\section*{Comments on the alloy-disorder rate from a barrier tail}

\begin{equation}
\frac{1}{\tau}=\frac{m\,\Omega\,(\Delta V)^2\,x(1-x)\,k_b P_b^2}{2\hbar^3}
\label{rate}
\end{equation}

Electrons of in-plane mass $m$ fill one parabolic subband in GaN, beside a barrier of In$_x$Al$_{1-x}$N. The depth $z>0$ is counted from the interface into the barrier. The real envelope $\chi(z)$ is normalised over well and barrier together, and its tail is
\begin{equation}
f(z)=\chi^2(z)=P_b k_b e^{-k_b z},\qquad \int_0^\infty f\,dz=P_b .
\label{tail}
\end{equation}
Thus $k_b$ is the decay constant of the probability, twice that of the amplitude. $\Omega$ is the volume per cation site, and $\Delta V$ is the potential of an In site minus that of an Al site.

\paragraph{At $x(1-x)$: what scatters is the deviation from the mean.}
Let $c_i=1$ on an In site and $c_i=0$ on an Al site, drawn independently with mean $x$. The mean potential belongs to the uniform barrier. The remainder is taken as an unscreened contact potential of strength $\Omega\,\Delta V(c_i-x)$ at each site. Its occupation factor has the variance
\begin{equation}
x(1-x)^2+(1-x)x^2=x(1-x).
\end{equation}
GaN has one kind of cation, so the well contributes no such term.

\paragraph{At $k_bP_b^2/2$: the envelope enters four times.}
For plane waves normalised on an area $A$, the matrix element between $\mathbf k$ and $\mathbf k'$ is
\begin{equation}
M=\frac{\Omega\,\Delta V}{A}\sum_i (c_i-x)\,\chi^2(z_i)\,e^{i(\mathbf k-\mathbf k')\cdot\boldsymbol\rho_i}.
\end{equation}
In the mean of $|M|^2$ the cross terms vanish, because the sites are independent and $c_i-x$ has zero mean. What remains is a sum of $\chi^4(z_i)$ over sites:
\begin{equation}
\langle|M|^2\rangle=\frac{\Omega(\Delta V)^2x(1-x)}{A}\int_0^\infty\chi^4\,dz,
\qquad \int_0^\infty\chi^4\,dz=\frac{k_bP_b^2}{2}.
\label{matrix}
\end{equation}

\paragraph{At the integral: why no plane spacing appears.}
Cation planes with spacing $d$ hold $Ad/\Omega$ sites each. Let the first plane lie at a depth $z_0$ that is uniformly distributed between $0$ and $d$. Then
\begin{equation}
\frac{Ad}{\Omega}\,\frac1d\int_0^d\sum_{j=0}^\infty\chi^4(z_0+jd)\,dz_0
=\frac{A}{\Omega}\int_0^\infty\chi^4\,dz ,
\end{equation}
since the intervals join end to end. Equation (\ref{matrix}) therefore needs this average over $z_0$, but no condition that $k_bd$ be small.

\paragraph{At $m/\hbar^3$: one spin, and no angular weight left.}
The potential does not flip spin, so final states of one spin count. The golden rule with the momentum-loss weight $1-\cos\theta$ gives
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar}\,A\langle|M|^2\rangle
\int\frac{d^2k'}{(2\pi)^2}(1-\cos\theta)\,\delta(E_{k'}-E_k)
=\frac{2\pi}{\hbar}\,A\langle|M|^2\rangle\,\frac{m}{2\pi\hbar^2}.
\end{equation}
Because $\langle|M|^2\rangle$ does not depend on angle, the cosine integrates to zero. Inserting (\ref{matrix}) yields (\ref{rate}). The rate does not depend on energy either, so the Drude law for a parabolic band gives the sheet resistance due to alloy disorder alone,
\begin{equation}
R=\frac{m}{n e^2\tau},
\label{drude}
\end{equation}
where $n$ is the sheet density.

\paragraph{At the unknowns: a problem in reverse.}
The following data were made for this exercise and rounded. They stand for the output of a calculation on a gas with $n=$ 2.5 × 10¹³ cm$^{-2}$ and $x=$ 0.17.
\begin{itemize}
\item At the depth $z_1=$ 0.1 nm the probability density is $f_1=$ 0.082 nm$^{-1}$.
\item At the depth $z_2=$ 0.4 nm it is $f_2=$ 0.0136 nm$^{-1}$.
\item With alloy disorder as the sole scatterer, the sheet resistance is $R=$ 6.0 $\Omega_{\rm el}$, where $\Omega_{\rm el}$ denotes the ohm.
\end{itemize}
The independent relative standard errors, rounding included, are $s=$ 3\,\% for each density and $s_R=$ 5\,\% for $R$. The depths, $n$ and $x$ are taken as free of error. The model assumes $m=$ 0.2 $m_e$ and $\Omega=$ 0.022 nm$^3$. Sought are $k_b$, $P_b$ and $|\Delta V|$.

\paragraph{At $k_b$ and $P_b$: use the middle of the two depths.}
Put $\bar z=(z_1+z_2)/2$, $g=\sqrt{f_1f_2}$ and $L=\ln(f_1/f_2)$. By (\ref{tail}), $g$ is the density at $\bar z$, and
\begin{equation}
k_b=\frac{L}{z_2-z_1},\qquad P_b=\frac{g\,e^{k_b\bar z}}{k_b}.
\label{invert}
\end{equation}
The data give $k_b=$ 5.99 nm$^{-1}$ and $P_b=$ 0.0249.

\paragraph{At $\Delta V$: the size is found, the sign is not.}
Equation (\ref{drude}) turns the resistance into $1/\tau=ne^2R/m=$ 2.11 × 10¹¹ s$^{-1}$. Solving (\ref{rate}) then gives
\begin{equation}
|\Delta V|=\left[\frac{2\hbar^3ne^2R}{m^2\,\Omega\,x(1-x)\,k_bP_b^2}\right]^{1/2},
\label{dv}
\end{equation}
which is 3.03 eV. The rate contains $\Delta V$ squared, so these data leave its sign open. They fix the product $m\,\Omega^{1/2}|\Delta V|$. The value in eV therefore belongs to the model with its assumed $m$ and $\Omega$: to first order, raising $m$ by one per cent lowers $|\Delta V|$ by one per cent.

\paragraph{At the errors: $k_b$ and $P_b$ are not independent.}
Let $u_1$ and $u_2$ be the relative errors of $f_1$ and $f_2$. To first order,
\begin{equation}
\delta\ln g=\frac{u_1+u_2}{2},\qquad \delta\ln k_b=\frac{u_1-u_2}{L}.
\end{equation}
Their covariance is $(s^2-s^2)/(2L)=0$, which is the gain from working at $\bar z$. Their variances are $s^2/2$ and $s_k^2=2s^2/L^2$. Differentiating (\ref{invert}) and (\ref{dv}) gives
\begin{equation}
\delta\ln P_b=\delta\ln g+(k_b\bar z-1)\,\delta\ln k_b ,
\end{equation}
\begin{equation}
\delta\ln|\Delta V|=\tfrac12\,\delta\ln R-\delta\ln g-\left(k_b\bar z-\tfrac12\right)\delta\ln k_b .
\end{equation}
The three terms of the last line are uncorrelated, so the relative variances are
\begin{equation}
s_P^2=\frac{s^2}{2}+(k_b\bar z-1)^2s_k^2,\qquad
s_V^2=\frac{s_R^2}{4}+\frac{s^2}{2}+\left(k_b\bar z-\tfrac12\right)^2s_k^2 .
\label{errors}
\end{equation}

The inferred parameters with their standard errors are
\begin{itemize}
\item $k_b=$ 5.99 $\pm$ 0.14 nm$^{-1}$,
\item $P_b=$ 0.0249 $\pm$ 0.0006,
\item $|\Delta V|=$ 3.03 $\pm$ 0.12 eV.
\end{itemize}

Combining the errors of $k_b$ and $P_b$ as if they were independent would replace $s_V^2$ by $s_R^2/4+s_k^2/4+s_P^2$. This omits the term $(k_b\bar z-1)s_k^2$. Here $k_b\bar z=$ 1.50 exceeds 1, so the omitted term is positive and the error would come out too small: 3.7\,\% instead of 4.0\,\%.

\paragraph{At $z=0$: a misplaced interface.}
Suppose that both true depths exceed the stated ones by $\delta$. The slope, and with it $k_b$, is unchanged, while $P_b$ grows by the factor $e^{k_b\delta}$. By (\ref{dv}), $|\Delta V|$ is multiplied by $e^{-k_b\delta}$. For $\delta=$ 0.02 nm it falls by 11\,\%, more than the standard error found above. The position of the interface must therefore be stated together with the inferred $|\Delta V|$.

How far may the interface be misplaced before the shift in $|\Delta V|$ exceeds its standard error? The curve shows the inferred $|\Delta V|$ against $\delta$, with the measured densities, $R$, $n$, $x$, $m$ and $\Omega$ held fixed, and the horizontal lines lie one standard error above and below the value at $\delta=0$. The curve leaves the range between them at an offset of about 0.007 nm in either direction.

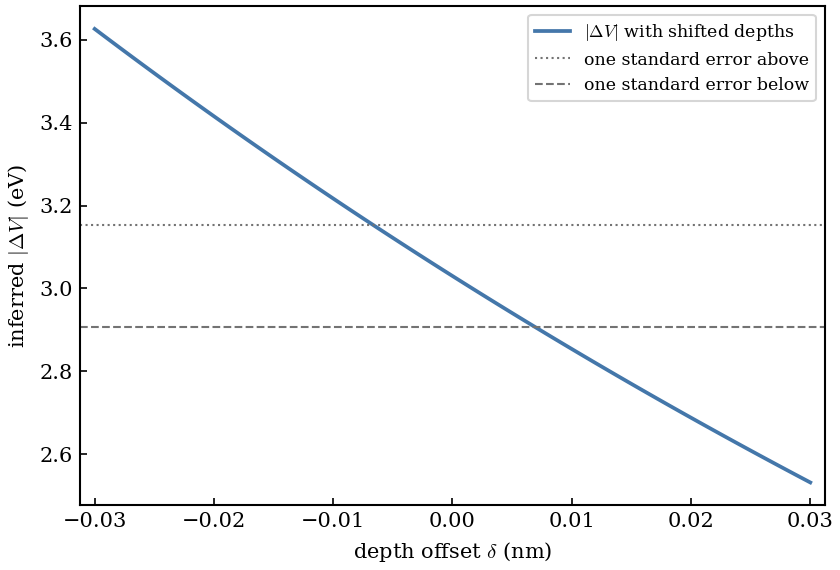

